# Appendix: The Oppenheimer–Brinkman–Kramers cross section for electron capture

## 1. Premises and conventions

Atomic units are used in the derivation: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in units of the Bohr radius $a_0$ and cross sections in units of $a_0^2$.

A bare nucleus of charge $Z_p$ passes a hydrogen-like target of nuclear charge $Z_t$ and takes over its electron. The premises are as follows.

1. The motion is nonrelativistic and spin is left out of the Hamiltonian.
2. The target nucleus rests at the origin. The projectile follows $\mathbf R(t)=\boldsymbol\rho+\mathbf v t$ with constant $\mathbf v$ and impact parameter $\boldsymbol\rho\perp\mathbf v$.
3. The electron starts in the 1s state of the target and ends in a bound state of the projectile with principal quantum number $n$.
4. The transition amplitude is taken to first order in the electron–projectile potential.

The electron, at position $\mathbf r$, has the Hamiltonian

$$H=-\tfrac12\nabla^2+V_T+V_P,\qquad V_T=-\frac{Z_t}{r},\qquad V_P=-\frac{Z_p}{|\mathbf r-\mathbf R(t)|}.$$

The internuclear repulsion $W(t)=Z_pZ_t/R(t)$ depends on time alone. Adding it to $H$ multiplies every solution by the same phase factor $\exp(-i\int W\,dt)$ over any finite time interval with $\rho>0$. It changes no transition probability and is therefore left out.

Fourier transforms are defined by

$$\tilde\varphi(\mathbf k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\varphi(\mathbf r),\qquad \varphi(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}\tilde\varphi(\mathbf k).$$

The abbreviation $\kappa_n=Z_p/n$ gives the energies

$$\varepsilon_i=-\tfrac12Z_t^2,\qquad \varepsilon_f=-\tfrac12\kappa_n^2 .$$

## 2. Channel states and the first-order amplitude

The initial channel state is $\Phi_i=\varphi_i(\mathbf r)\,e^{-i\varepsilon_it}$. It satisfies $i\partial_t\Phi_i=(H-V_P)\Phi_i$.

The final state moves with the projectile:

$$\Phi_f=\varphi_f(\mathbf r-\mathbf R)\,\exp\!\left[i\mathbf v\cdot\mathbf r-\tfrac i2v^2t-i\varepsilon_ft\right].$$

To verify it, write $E$ for the exponential. The time derivative gives

$$i\partial_t\Phi_f=\left[-i\mathbf v\cdot\nabla\varphi_f+\left(\tfrac12v^2+\varepsilon_f\right)\varphi_f\right]E,$$

and the kinetic energy gives

$$-\tfrac12\nabla^2\Phi_f=\left[-\tfrac12\nabla^2\varphi_f-i\mathbf v\cdot\nabla\varphi_f+\tfrac12v^2\varphi_f\right]E .$$

Since $(-\tfrac12\nabla^2+V_P)\varphi_f=\varepsilon_f\varphi_f$, it follows that $i\partial_t\Phi_f=(H-V_T)\Phi_f$.

Consider first potentials that fall off faster than $1/r$, so that exact solutions approach channel states without additional phases. Let $\psi_i^+$ be the exact solution that tends to $\Phi_i$ as $t\to-\infty$, and $\psi_f^-$ the one that tends to $\Phi_f$ as $t\to+\infty$. Their overlap is constant in time. At late times it is the transition amplitude $A=\langle\Phi_f|\psi_i^+\rangle$, and at early times it equals $\langle\psi_f^-|\Phi_i\rangle$. The equations of motion give

$$i\frac{d}{dt}\langle\psi_f^-|\Phi_i\rangle=-\langle\psi_f^-|V_P|\Phi_i\rangle .$$

At late times $\langle\psi_f^-|\Phi_i\rangle$ vanishes, because the two bound states are then far apart. Integration over all times yields

$$A=-i\int_{-\infty}^{\infty}dt\,\langle\psi_f^-|V_P|\Phi_i\rangle .$$

The first-order approximation replaces $\psi_f^-$ by $\Phi_f$. The Oppenheimer–Brinkman–Kramers (OBK) amplitude is defined by this first-order expression with the Coulomb potentials inserted:

$$A(\boldsymbol\rho)=-i\int dt\,\langle\Phi_f|V_P|\Phi_i\rangle. \tag{1}$$

The time integral converges, since both bound-state functions decay exponentially and their product decays exponentially with $R$.

## 3. Reduction to momentum space

Define $g(\mathbf s)=-(Z_p/s)\,\varphi_f(\mathbf s)$. The Schrödinger equation of the final state reads $g=(\varepsilon_f+\tfrac12\nabla^2)\varphi_f$, so

$$\tilde g(\mathbf k)=-\tfrac12\left(k^2+\kappa_n^2\right)\tilde\varphi_f(\mathbf k). \tag{2}$$

Insert the Fourier representation of $g^*(\mathbf r-\mathbf R)$ into (1). The integral over $\mathbf r$ is then $\int d^3r\,e^{-i(\mathbf k+\mathbf v)\cdot\mathbf r}\varphi_i(\mathbf r)=\tilde\varphi_i(\mathbf k+\mathbf v)$, and

$$A=-i\int dt\int\frac{d^3k}{(2\pi)^3}\,\tilde g^*(\mathbf k)\,\tilde\varphi_i(\mathbf k+\mathbf v)\,e^{i\mathbf k\cdot\boldsymbol\rho}\,e^{i(\mathbf k\cdot\mathbf v+v^2/2+\varepsilon_f-\varepsilon_i)t}.$$

Let $k_\parallel$ be the component of $\mathbf k$ along $\mathbf v$. By Fourier inversion, the integrals over $t$ and $k_\parallel$ together give a factor $2\pi/v$ and fix

$$k_\parallel=-\frac{v}{2}-\frac{\varepsilon_f-\varepsilon_i}{v}=-\frac{v^2+Z_t^2-\kappa_n^2}{2v}. \tag{3}$$

What remains is a two-dimensional Fourier integral:

$$A(\boldsymbol\rho)=\frac{-i}{(2\pi)^2v}\int d^2k_\perp\,e^{i\mathbf k_\perp\cdot\boldsymbol\rho}\,\tilde g^*(\mathbf k)\,\tilde\varphi_i(\mathbf k+\mathbf v). \tag{4}$$

The cross section is the capture probability integrated over the impact-parameter plane. Parseval's theorem in two dimensions supplies a factor $(2\pi)^2$, so

$$\sigma_f=\int d^2\rho\,|A|^2=\frac{1}{4\pi^2v^2}\int d^2k_\perp\,|\tilde g(\mathbf k)|^2\,|\tilde\varphi_i(\mathbf k+\mathbf v)|^2. \tag{5}$$

## 4. The common denominator

Condition (3) is equivalent to $2\mathbf k\cdot\mathbf v+v^2=\kappa_n^2-Z_t^2$. Therefore

$$|\mathbf k+\mathbf v|^2+Z_t^2=k^2+\kappa_n^2 .$$

Both momentum distributions thus contain the same quantity,

$$s=k_\perp^2+\beta_n,\qquad \beta_n=k_\parallel^2+\kappa_n^2 .$$

Squaring (3) and collecting powers of $v$ gives

$$\beta_n=\frac14\left[v^2+2(\kappa_n^2+Z_t^2)+\frac{(\kappa_n^2-Z_t^2)^2}{v^2}\right]
=\frac{[v^2+(\kappa_n+Z_t)^2][v^2+(\kappa_n-Z_t)^2]}{4v^2}. \tag{6}$$

A consequence is the equality of the two first-order forms. If $V_T$ replaces $V_P$ in (1), the factor $-\tfrac12(k^2+\kappa_n^2)$ is replaced by $-\tfrac12(|\mathbf k+\mathbf v|^2+Z_t^2)$. Both are $-s/2$, so the amplitude is unchanged.

## 5. Momentum distributions

**Initial state.** For $\varphi_i=\sqrt{Z_t^3/\pi}\,e^{-Z_tr}$ the angular integration gives

$$\tilde\varphi_i(\mathbf p)=\sqrt{\frac{Z_t^3}{\pi}}\,\frac{4\pi}{p}\int_0^\infty dr\,r\sin(pr)\,e^{-Z_tr}
=\frac{8\sqrt\pi\,Z_t^{5/2}}{(p^2+Z_t^2)^2}. \tag{7}$$

The radial integral used here is $2Z_tp/(p^2+Z_t^2)^2$. It is minus the derivative of $\int_0^\infty\sin(pr)e^{-Z_tr}dr=p/(p^2+Z_t^2)$ with respect to $Z_t$.

**Final shell.** The sum over the $n^2$ orbital states of shell $n$ follows from Fock's projection. Write $\kappa$ for $\kappa_n$. The transform of $1/r$ is $4\pi/k^2$, so the Schrödinger equation in momentum space is

$$\tfrac12(k^2+\kappa^2)\tilde\varphi(\mathbf k)=\frac{Z_p}{2\pi^2}\int d^3k'\,\frac{\tilde\varphi(\mathbf k')}{|\mathbf k-\mathbf k'|^2}.$$

Map $\mathbf k$ to a point on the unit sphere in four dimensions:

$$\mathbf u=\left(\frac{2\kappa\mathbf k}{k^2+\kappa^2},\ \frac{\kappa^2-k^2}{k^2+\kappa^2}\right).$$

This stereographic projection has the properties

$$|\mathbf u-\mathbf u'|^2=\frac{4\kappa^2|\mathbf k-\mathbf k'|^2}{(k^2+\kappa^2)(k'^2+\kappa^2)},\qquad
d\Omega=\left(\frac{2\kappa}{k^2+\kappa^2}\right)^3d^3k .$$

With $F(\mathbf u)=(k^2+\kappa^2)^2\tilde\varphi(\mathbf k)$ and $Z_p/\kappa=n$, the equation becomes

$$F(\mathbf u)=\frac{n}{2\pi^2}\int d\Omega'\,\frac{F(\mathbf u')}{|\mathbf u-\mathbf u'|^2}. \tag{8}$$

The kernel depends on the angle $\omega$ between $\mathbf u$ and $\mathbf u'$ alone, with $|\mathbf u-\mathbf u'|^2=2-2\cos\omega$, and it is integrable on the sphere. By the Funk–Hecke theorem its eigenfunctions are the hyperspherical harmonics. For degree $j-1$, with $j=1,2,\dots$, the eigenvalue is

$$\lambda_j=\frac{4\pi}{j}\int_0^\pi d\omega\,\frac{\sin\omega\,\sin j\omega}{2-2\cos\omega}
=\frac{2\pi}{j}\int_0^\pi d\omega\,\cot\frac\omega2\,\sin j\omega=\frac{2\pi^2}{j}.$$

The last step uses $\cot(\omega/2)\sin j\omega=1+2\sum_{l=1}^{j-1}\cos l\omega+\cos j\omega$, whose integral from 0 to $\pi$ is $\pi$. Equation (8) requires the eigenvalue $2\pi^2/n$. Since the $\lambda_j$ are distinct, $F$ is a harmonic of degree $n-1$. These harmonics form a space of dimension $n^2$, the number of orbital states in the shell.

The normalization follows from the virial theorem for matrix elements. Let $a,b$ label orthonormal states of the shell, and let $K$ be the kinetic energy and $V$ the Coulomb energy about the projectile. The commutator of $\mathbf r\cdot\mathbf p$ with $K+V$ has no matrix elements between states of equal energy, which gives $2K_{ab}+V_{ab}=0$. Together with $K_{ab}+V_{ab}=\varepsilon_f\delta_{ab}$ this yields $K_{ab}=\tfrac12\kappa^2\delta_{ab}$. Hence

$$\int d\Omega\,F_a^*F_b=8\kappa^3\int d^3k\,(k^2+\kappa^2)\tilde\varphi_a^*\tilde\varphi_b
=8\kappa^3(2\pi)^3\,2\kappa^2\,\delta_{ab}=2^7\pi^3\kappa^5\delta_{ab}.$$

The $n^2$ functions $F_a$ are therefore an orthogonal basis of the harmonics of degree $n-1$, all with the same norm. The sum $\sum_a|F_a|^2$ is invariant under rotations and so constant on the sphere. The area of the sphere is $2\pi^2$, and the constant is $2^7\pi^3\kappa^5n^2/(2\pi^2)$. This proves

$$\sum_{\ell m}|\tilde\varphi_{n\ell m}(\mathbf k)|^2=\frac{2^6\pi\,n^2\kappa_n^5}{(k^2+\kappa_n^2)^4}. \tag{9}$$

## 6. The cross section

Sum (5) over the states of shell $n$. From (2) and (9),

$$\sum_{\ell m}|\tilde g|^2=\frac{s^2}{4}\,\frac{2^6\pi n^2\kappa_n^5}{s^4}=\frac{2^4\pi n^2\kappa_n^5}{s^2},$$

and from (7), $|\tilde\varphi_i|^2=2^6\pi Z_t^5/s^4$. With $x=k_\perp^2$ and $d^2k_\perp\to\pi\,dx$,

$$\sigma_n=\frac{2^{10}\pi^2n^2\kappa_n^5Z_t^5}{4\pi^2v^2}\,\pi\int_0^\infty\frac{dx}{(x+\beta_n)^6}.$$

The integral is $1/(5\beta_n^5)$, and $n^2\kappa_n^5=Z_p^5/n^3$. The result is

$$\boxed{\ \sigma_n=\frac{2^8\pi\,(Z_pZ_t)^5}{5\,n^3\,v^2\,\beta_n^5}\ } \tag{10}$$

with $\beta_n$ from (6). For $n=1$ this is the 1s to 1s cross section, with

$$\beta_1=\tfrac14\left[v^2+2(Z_p^2+Z_t^2)+(Z_p^2-Z_t^2)^2/v^2\right].$$

**High velocity.** For fixed charges and $v\to\infty$, $\beta_n/v^2\to\tfrac14$, so

$$v^{12}\sigma_n\to\frac{2^{18}\pi(Z_pZ_t)^5}{5n^3}.$$

The cross section falls as $v^{-12}$ and the shells are populated in proportion to $n^{-3}$. Equation (6) also shows $\beta_n>v^2/4$, so each $v^{12}\sigma_n$ lies below its limit. These limits have a convergent sum over $n$, and dominated convergence permits the limit to be taken term by term:

$$\sigma_{\rm tot}=\sum_{n=1}^\infty\sigma_n,\qquad v^{12}\sigma_{\rm tot}\to\frac{2^{18}\pi\,\zeta(3)}{5}(Z_pZ_t)^5. \tag{11}$$

**Finite velocity.** The shell ratio is

$$\frac{\sigma_n}{\sigma_1}=\frac1{n^3}\left(\frac{\beta_1}{\beta_n}\right)^5.$$

The derivative of $\beta_n$ with respect to $\kappa_n^2$ is $\tfrac12[1+(\kappa_n^2-Z_t^2)/v^2]$, which is positive for $v\ge Z_t$. In that range $\beta_n$ decreases with $n$ towards $\beta_\infty=(v^2+Z_t^2)^2/(4v^2)$. The product $n^3\sigma_n$ therefore increases with $n$: higher shells receive more than the $n^{-3}$ law assigns them relative to $n=1$.

The same monotonicity bounds the remainder of a sum cut off after $N$ shells. Since $\sum_{n>N}n^{-3}<\int_N^\infty dx\,x^{-3}=1/(2N^2)$,

$$0<\sum_{n>N}\sigma_n<\frac{2^8\pi(Z_pZ_t)^5}{5v^2\beta_\infty^5}\,\frac{1}{2N^2}. \tag{12}$$

**Size of the first-order probability.** Let $P_n(\rho)=\sum_{\ell m}|A|^2$ for shell $n$. Minkowski's inequality applied to (4) gives

$$\sqrt{P_n(\rho)}\le\frac{1}{4\pi^2v}\int d^2k_\perp\Big(\sum_{\ell m}|\tilde g|^2\Big)^{1/2}|\tilde\varphi_i|
=\frac{8n\,\kappa_n^{5/2}Z_t^{5/2}}{v}\int_0^\infty\frac{dx}{(x+\beta_n)^3}.$$

The last integral is $1/(2\beta_n^2)$, so at every impact parameter

$$P_n(\rho)\le\frac{16\,(Z_pZ_t)^5}{n^3v^2\beta_n^4}. \tag{13}$$

## 7. Illustration: C⁶⁺ on atomic hydrogen

For a bare carbon nucleus incident on H(1s), $Z_p=6$ and $Z_t=1$. Take a speed of 10 atomic units, which is 2.19 × 10⁷ m/s and corresponds to a kinetic energy of 2.48 × 10⁶ eV per atomic mass unit of the projectile. Equations (6) and (10), with $a_0^2$ restored, give the following values.

| $n$ | $\beta_n$ | $\sigma_n$ (cm²) | $n^3\sigma_n/\sigma_1$ |
|---|---|---|---|
| 1 | 46.6 | 1.60 × 10⁻²¹ | 1 |
| 2 | 30.2 | 1.75 × 10⁻²¹ | 8.77 |
| 3 | 27.5 | 8.21 × 10⁻²² | 13.9 |
| 4 | 26.6 | 4.09 × 10⁻²² | 16.3 |
| 5 | 26.2 | 2.26 × 10⁻²² | 17.7 |
| 6 | 26 | 1.36 × 10⁻²² | 18.4 |

The shell $n=2$ receives the most. It exceeds $n=1$ by the table. Replacing $\beta_n$ by $\beta_\infty$ in (10) shows that every shell with $n\ge3$ stays below 1.20 × 10⁻²¹ cm², which is less than $\sigma_2$.

The sum over the first 400 shells is 5.31 × 10⁻²¹ cm². By (12) the remaining shells add less than 1.01 × 10⁻²⁵ cm². The OBK cross section for capture into all bound shells is therefore

$$\sigma_{\rm tot}=$$ 5.31 × 10⁻²¹ cm².

Capture into $n=1$ alone supplies a fraction 0.301 of it. The total is 0.123 times the value obtained by using the limiting law (11) at this speed, so the $v^{-12}$ asymptote has not been reached. Summing (13) over all shells, with the remainder bounded as in (12), limits the first-order capture probability to at most 6.39 × 10⁻⁴ at every impact parameter.

The speed $v$ is varied in the figure at fixed charges $Z_p=$ 6 and $Z_t=$ 1, and each OBK cross section is divided by its own high-velocity limiting law; the curve for all shells is summed up to $n=$ 40. All curves rise towards 1 from below, the higher shells sooner than $n=1$. The total is still visibly below its $v^{-12}$ asymptote at the right edge, where $v=$ 40 atomic units.

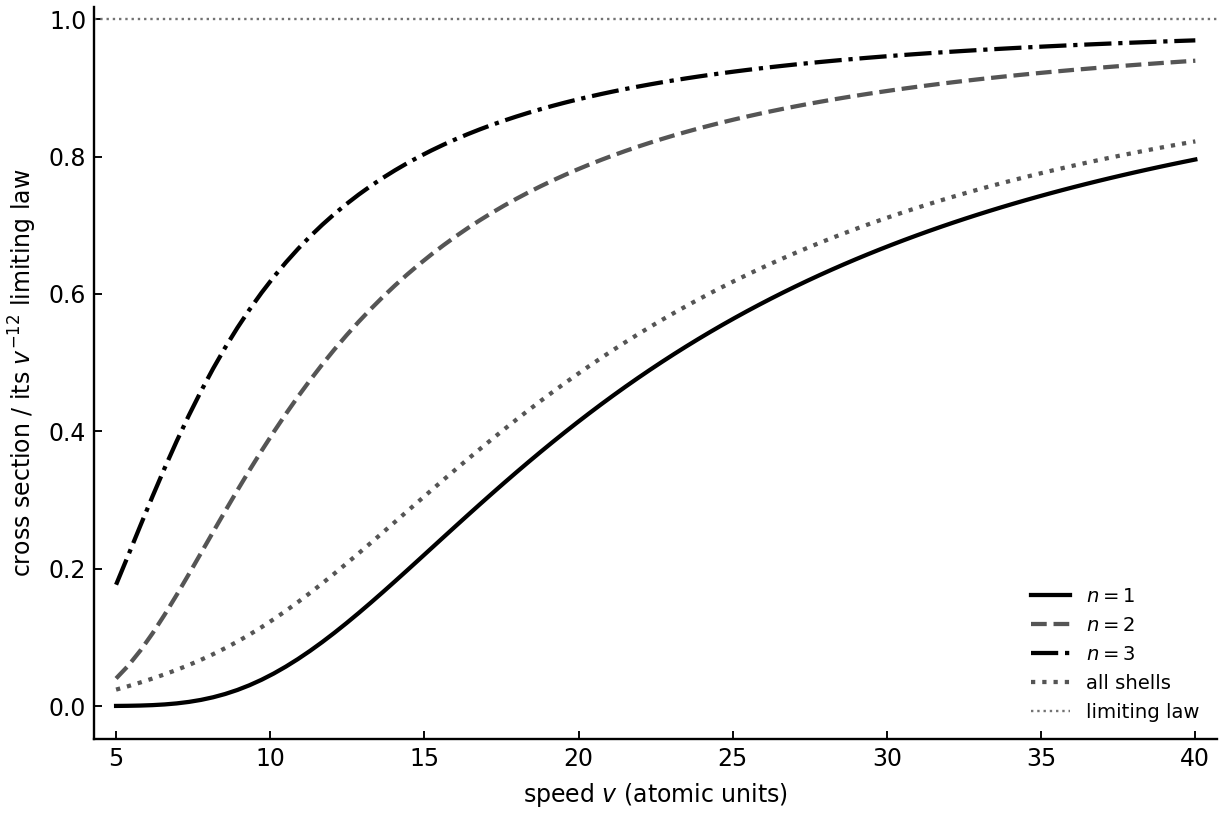

